Alloy scattering of holes in a strained SiGe quantum well

A random alloy scatters carriers because its atoms do not repeat with the period of the lattice. For holes held in one subband of a Si₁₋ₓGeₓ well between Si barriers, the momentum relaxation rate due to this disorder is

1/τ = [m Ω x(1 − x) U² / ħ³] J,  J = ∫ ψ(z)⁴ dz over the alloy.

Here m is the in-plane effective mass, Ω the volume per atom, x the Ge fraction, U the alloy-disorder energy and ψ(z) the normalised subband function. The derivation below obtains this rate, evaluates J for infinite and finite barriers, and turns the rate into a mobility.

1. Premises and conventions

Hole energy is counted downward into the valence band, so that holes have positive mass and charge +e. The growth axis is z, the position in the plane is ρ, and the in-plane wave vector is k. The sample has a large area A with periodic boundary conditions in the plane.

(a) The SiGe layer is coherent with the Si barriers. Strain enters through the mass m, the mass m_z for motion along z, the well depth V₀ and the atomic volume Ω. These are constants of the model.

(b) The holes occupy one subband with two spin states. Its in-plane energy is parabolic and isotropic, E = (1/2)ħ²k²/m, measured from the subband edge. The periodic part of the Bloch function is taken to be the same for all occupied k. The envelope is therefore

Ψ_k(ρ, z) = A^(−1/2) ψ(z) exp(ik·ρ),  ∫ ψ² dz = 1 over all z,

with ψ real.

(c) Every alloy site i holds a Ge atom with probability x and a Si atom with probability 1 − x, independently of all other sites. The barriers are pure Si.

(d) Replacing Si by Ge at site R_i adds the term UΩ δ(r − R_i) to the envelope Hamiltonian. This defines U: the replacement acts like an energy step U that fills one atomic volume. The term does not depend on spin.

(e) ψ⁴ varies slowly from one atomic plane to the next, so that a sum over planes may be written as an integral.

(f) The disorder is weak enough for Fermi's golden rule in lowest order, and the area is large enough for the squared matrix element to be replaced by its average over the random site occupations.

2. The part of the alloy potential that scatters

Let c_i = 1 if site i holds Ge and c_i = 0 if it holds Si. The mean of c_i is x. Write c_i = x + η_i, so that the alloy potential splits into two parts:

UΩ Σ_i c_i δ(r − R_i) = xUΩ Σ_i δ(r − R_i) + UΩ Σ_i η_i δ(r − R_i).

The first part has the same strength on each alloy site. Smoothed over the sites it is a constant energy xU in the well, and it is included in the well depth V₀ together with the strain shift. The second part is the disorder potential

V(r) = UΩ Σ_i η_i δ(r − R_i).

Its statistics follow from premise (c). The deviation η_i equals 1 − x with probability x and −x with probability 1 − x. Hence

⟨η_i⟩ = x(1 − x) − (1 − x)x = 0,

⟨η_i²⟩ = x(1 − x)² + (1 − x)x² = x(1 − x).

For two different sites, independence gives ⟨η_i η_j⟩ = ⟨η_i⟩⟨η_j⟩ = 0. Both cases together read

⟨η_i η_j⟩ = x(1 − x) δ_ij.

The variance vanishes at x = 0 and at x = 1, where each site holds the same kind of atom. This is why the barriers contribute no alloy scattering in the model.

3. The mean square matrix element

For a transition from k to k′, let q = k′ − k. The delta functions turn the matrix element into a sum over the alloy sites:

M = ∫ Ψ_k′* V Ψ_k d³r = (UΩ/A) Σ_i η_i ψ(z_i)² exp(−iq·ρ_i).

Multiply by the complex conjugate and average:

⟨|M|²⟩ = (UΩ/A)² Σ_i Σ_j ⟨η_i η_j⟩ ψ(z_i)² ψ(z_j)² exp[−iq·(ρ_i − ρ_j)].

The terms with i ≠ j vanish. In the terms with i = j the phase factor equals 1, so

⟨|M|²⟩ = (UΩ/A)² x(1 − x) Σ_i ψ(z_i)⁴.

The wave vector q has dropped out: uncorrelated point disorder scatters with equal strength through every angle.

The remaining sum counts sites. If neighbouring atomic planes are a distance d apart, each plane contains Ad/Ω atoms. By premise (e),

Σ_i ψ(z_i)⁴ = (A/Ω) Σ_planes d ψ(z_n)⁴ → (A/Ω) ∫ ψ⁴ dz = (A/Ω) J,

with the integral taken over the alloy. Therefore

⟨|M|²⟩ = x(1 − x) U² Ω J / A.

One factor Ω has cancelled. The squared strength of one site is proportional to Ω², while the number of sites per volume is 1/Ω.

4. From the matrix element to the relaxation time

The golden rule gives the transition rate from k to k′ with unchanged spin:

W(k, k′) = (2π/ħ) ⟨|M|²⟩ δ(E_k − E_k′).

To see which sum over W governs the current, apply a weak field F in the plane. The stationary linear Boltzmann equation for holes of velocity v = ħk/m is

e F·v ∂f₀/∂E = −Σ_k′ W(k, k′) [g(k) − g(k′)],

where f₀ is the equilibrium distribution and g the small change that the field causes. Pauli factors cancel in this equation, because W(k, k′) = W(k′, k) and f(1 − f′) − f′(1 − f) = f − f′.

Try the solution

g(k) = −e τ F·v ∂f₀/∂E.

The scattering is elastic, so v and v′ have equal lengths. If θ is the angle from k to k′, the part of v′ along v is v cos θ. The perpendicular part cancels between θ and −θ, since W does not depend on the sign of θ. The right-hand side becomes −g(k) Σ_k′ W(1 − cos θ), while the left-hand side is −g(k)/τ. The trial function therefore solves the equation if

1/τ = Σ_k′ W(k, k′)(1 − cos θ).

Now evaluate this sum. The number of states of one spin inside the circle of radius k is

N = [A/(2π)²] πk² = A m E/(2πħ²),

and its derivative is the density of final states,

dN/dE = A m/(2πħ²).

The angular average of 1 − cos θ is 1. Hence

1/τ = (2π/ħ) · [A m/(2πħ²)] · [x(1 − x) U² Ω J/A].

The area and the factors 2π cancel, leaving

1/τ = m Ω x(1 − x) U² J/ħ³.

The spin degeneracy of the subband does not multiply this result, since the disorder potential leaves the spin unchanged and a hole has final states of one spin.

5. The mobility

The constant density of states in two dimensions makes τ independent of energy. The current density per unit width then follows without choosing a temperature. With the spin factor 2,

j = (2e/A) Σ_k v_x g(k) = (2e²τF/A) Σ_k v_x² (−∂f₀/∂E),

for a field along x. Since ∂f₀/∂k_x = ħ v_x ∂f₀/∂E, each term equals −(v_x/ħ) ∂f₀/∂k_x. Integration by parts moves the derivative onto v_x, where (1/ħ) ∂v_x/∂k_x = 1/m. The boundary term vanishes because f₀ goes to zero at large k. With the sheet density p = (2/A) Σ_k f₀,

j = p e (eτ/m) F.

The mobility is therefore

μ = eτ/m = e ħ³ / [m² Ω x(1 − x) U² J].

The mass enters twice: once through the density of final states and once through the acceleration in the field. Under the stated premises and for a fixed subband function ψ, μ depends neither on the hole density nor on the temperature.

6. Infinite barriers

Place the well between z = −L/2 and z = L/2. For infinite barriers the lowest function is

ψ(z) = (2/L)^(1/2) cos(πz/L).

Use the identity

cos⁴ a = 3/8 + (1/2) cos 2a + (1/8) cos 4a.

With a = πz/L, both cosine terms integrate to zero across the well. This gives

J = (4/L²)(3/8)L = (3/2)/L.

The sum over planes gives the same value. Take N equally spaced planes with spacing L/N and N ≥ 3. The two cosine terms then sum to zero over the planes, for any offset of the first plane, and the sum of cos⁴ is (3/8)N. For this well, premise (e) introduces no error.

Insert J into the mobility:

μ_∞ = (2/3) e ħ³ L / [m² Ω x(1 − x) U²].

At fixed x, U and Ω the mobility is proportional to L/m². The factor L has a statistical origin. A wider well spreads the hole over more atoms, and the independent deviations η_i average out more completely. The mass m_z is absent, because the shape of ψ between infinite barriers does not depend on it.

7. Finite Si barriers

With a finite well depth V₀, part of the hole density lies in the pure Si barriers. Assume flat band edges and the same m_z in the well and the barriers. The lowest function is even:

ψ = B cos(Kz) for |z| < L/2,

ψ = B cos(KL/2) exp[−κ(|z| − L/2)] for |z| > L/2.

Let E₁ be the subband edge measured from the bottom of the well. The Schrödinger equation gives K² = (2/ħ²) m_z E₁ and κ² = (2/ħ²) m_z (V₀ − E₁). Continuity of dψ/dz at the interface requires

K tan(KL/2) = κ.

Introduce the dimensionless quantities

s = KL/2,  t = κL/2,  s₀ = (L/ħ)(m_z V₀/2)^(1/2).

Then s² + t² = s₀² and t = s tan s. Substitution gives s²/cos² s = s₀², so the lowest state obeys

cos s = s/s₀,  0 < s < π/2.

The left side falls from 1 to 0 on this interval while the right side rises from 0, so there is one root. The subband edge is E₁ = V₀(s/s₀)².

Next, normalise. The integral of cos²(Kz) over the well is L/2 + sin s cos s/K. The two barriers together contribute cos² s/κ. Since cos s/K = sin s/κ, the second term of the well integral equals sin² s/κ. The total is L/2 + 1/κ, and therefore

B² = 2/(L + 2/κ) = (2/L) t/(1 + t).

The identity for cos⁴ and the double-angle formulas now give the integral over the alloy:

∫ cos⁴(Kz) dz = L [3/8 + (sin s cos s/s)(3/8 + (1/4) cos² s)].

Multiplication by B⁴ yields

J = C/L,

C = 4 [t/(1 + t)]² [3/8 + (sin s cos s/s)(3/8 + (1/4) cos² s)].

As V₀ grows without bound, s → π/2 and t → ∞, and C returns to 3/2. The mobility for finite barriers is

μ = e ħ³ L / [C m² Ω x(1 − x) U²].

For a deep well, an expansion shows how the barriers alter the width dependence. Put s = π/2 − δ. To first order in 1/s₀, the equation for s gives δ = (π/2)/s₀, and t = s₀ sin s gives t = s₀. Since cos s/s = 1/s₀, the last bracket in C becomes

3/8 + (3/8)/s₀ = (3/8)(1 + 1/s₀),

and the squared factor becomes 1 − 2/s₀. Their product gives

C = (3/2)(1 − 1/s₀).

To the same order, L/C = (2/3)(L + ℓ) with

ℓ = L/s₀ = ħ [2/(m_z V₀)]^(1/2).

Finite barriers thus replace the width L by L + ℓ in the infinite-well formula. The length ℓ does not depend on L. At this order the mobility is proportional to (L + ℓ)/m², and m_z acts through ℓ.

8. Numerical illustration

Consider a model Si₁₋ₓGeₓ well with x = 0.3 and L = 15 nm between Si barriers, at zero temperature. The sheet density of holes is set to 5 × 10¹¹ cm⁻².

The assumed parameters are:

in-plane mass: m = 0.2 electron masses
mass along z: m_z = 0.3 electron masses
well depth: V₀ = 0.2 eV
alloy-disorder energy: U = 0.6 eV
in-plane lattice parameter: a∥ = 0.54 nm
lattice parameter along z: a⊥ = 0.55 nm

Step 1: atomic volume. The strained cell of the diamond structure holds eight atoms, so

Ω = a∥² a⊥/8 = 0.0200 nm³.

Step 2: subband function. The depth parameter is s₀ = 9.41. The equation cos s = s/s₀ has the root s = 1.42, and t = s tan s = 9.30. The subband edge lies 4.55 meV above the bottom of the well.

Step 3: check of the one-subband premise. The second subband is odd in z. Its matching condition leads to sin s = s/s₀ with π/2 < s < π, and its edge lies 13.6 meV above the first. At zero temperature, the spin-degenerate density of states m/(πħ²) gives the Fermi energy

E_F = πħ²p/m = 5.98 meV.

This is less than the subband separation, so the second subband is empty and elastic scattering cannot reach it.

Step 4: overlap with the alloy. The formula for C gives C = 1.35, below the infinite-well value 3/2. Hence J = C/L = 0.0902 nm⁻¹.

Step 5: rate and relaxation time. Insertion into the rate formula gives

1/τ = 5.45 × 10¹¹ s⁻¹,  τ = 1.83 ps.

The corresponding energy ħ/τ is 0.359 meV, which is less than E_F.

Step 6: mobility. The alloy-limited mobility of the model well is

μ = eτ/m = 1.61 × 10⁴ cm²/(V s).

Infinite barriers with the same other parameters would give 1.46 × 10⁴ cm²/(V s). The finite barriers raise the mobility by the factor (3/2)/C = 1.11. These values belong to the model and rest on its assumed parameters. Since μ is proportional to 1/U², doubling U would divide the mobility by four.

The full mobility for finite barriers is compared with the deep-well form, in which L + ℓ replaces L, and with the infinite-barrier result μ_∞, as the well width varies at fixed x = 0.3, V₀ = 0.2 eV and the other model parameters above. In wide wells the deep-well form follows the full result closely, and both lie above μ_∞ by a nearly constant amount. In narrow wells the deep-well form fails: the full mobility passes through a minimum and rises again as L shrinks, because more of the hole density lies in the pure Si barriers.

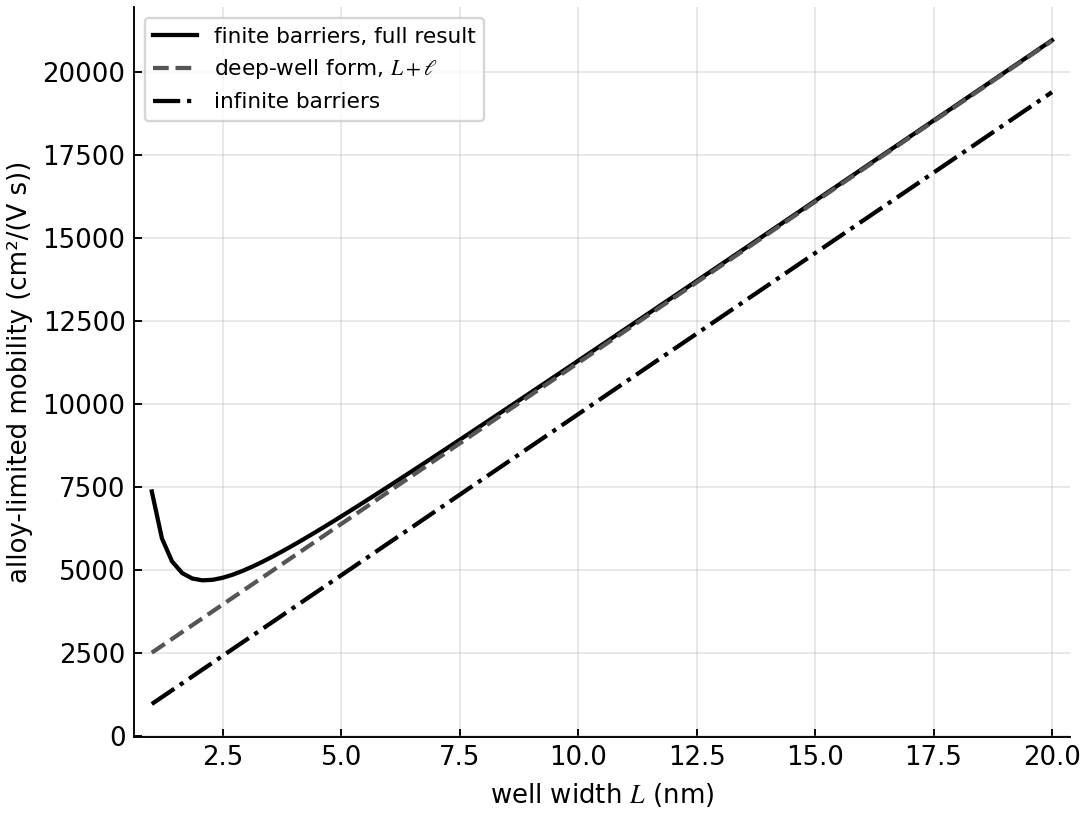

